An exciton meets an ionized donor in a semiconductor with isotropic, parabolic bands. Let the electron adjust instantly to a hole held at distance $R$. The hole then moves in a potential $U(R)$, and its zero-energy radial function $u$ ($R$ times the wavefunction) obeys

$$u''=\frac{2}{s}\left(U+\tfrac12\right)u,\qquad s=\frac{m_e}{m_h}.$$

Lengths are in donor radii and energies in donor hartrees; $-\tfrac12$ is the energy of the neutral donor with the hole far away.

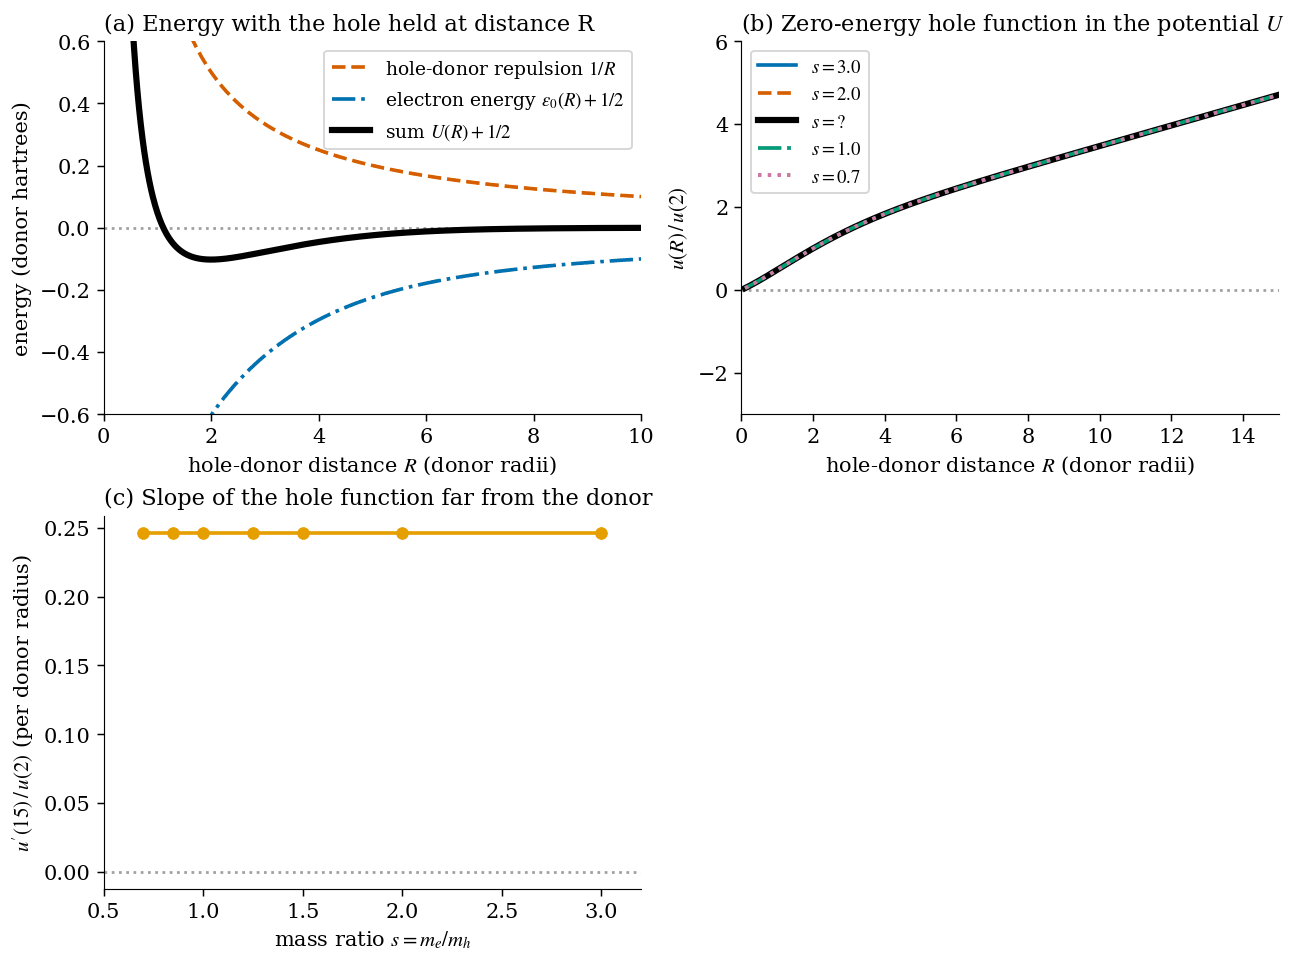

**Problem.** In (b), all five labelled traces share one line, although the equation makes the bending depend on $s$. The trace marked "$s=?$" was meant to show $s=1.37$. The five traces therefore cannot all be right. Which mass ratio produced the line?

**Solution.** Integrate the equation outward from the bottom of the well, $R=2$:

$$u'(2)-u'(15)=\frac{2}{s}\int_2^{15}\left|U+\tfrac12\right|u\,dR .$$

*Left side.* In (b), take the chord from $R=1$ to $R=3$ as the slope at $R=2$. The height of the points in (c) is the slope at $R=15$, in the same normalization $u(2)=1$. The first exceeds the second by about 0.23.

*Right side.* Read the black curve in (a) and the common line in (b):

| $R$ | $\lvert U+\frac12\rvert$ | $u$ | product |
|---|---|---|---|
| 2 | 0.10 | 1.0 | 0.100 |
| 4 | 0.045 | 1.85 | 0.083 |
| 6 | 0.01 | 2.45 | 0.025 |

From $R=8$ outward the well is too shallow to read, so set the product to zero. Simpson's rule with step 2 gives

$$\tfrac23\,(0.100+4\times0.083+2\times0.025)\approx0.32 .$$

Hence

$$s\approx\frac{2\times0.32}{0.23}\approx2.8 .$$

The neglected tail would raise this slightly. Among the five intended ratios, 3.0 fits. For $s=2.0$, the same integral would demand a slope loss of 0.32, well beyond what the line shows; smaller ratios would demand still more.

**What follows for the data sheet.** The line is the $s=3.0$ solution. The solutions meant for $s=2.0$, 1.37, 1.0 and 0.7 are not drawn in (b). The level row in (c) repeats the slope for $s=3.0$ at every mass ratio, so it is no evidence that the slope is independent of $s$.

**What the line says about binding.** Lay a ruler along its straight outer part and extend it to the left: it meets $u=0$ at a negative $R$. That intercept is the scattering length. With no node in $u$ at positive $R$, its sign means that the well attracts the hole but is too weak to hold it. A heavier hole (smaller $s$) bends $u$ more strongly, until the outer part runs flat and the intercept recedes to $-\infty$. A separate numerical integration puts that threshold at $s=1.37$. Since an instantly following electron gives a lower bound on the energy, the full complex is unbound at $s=3.0$ too.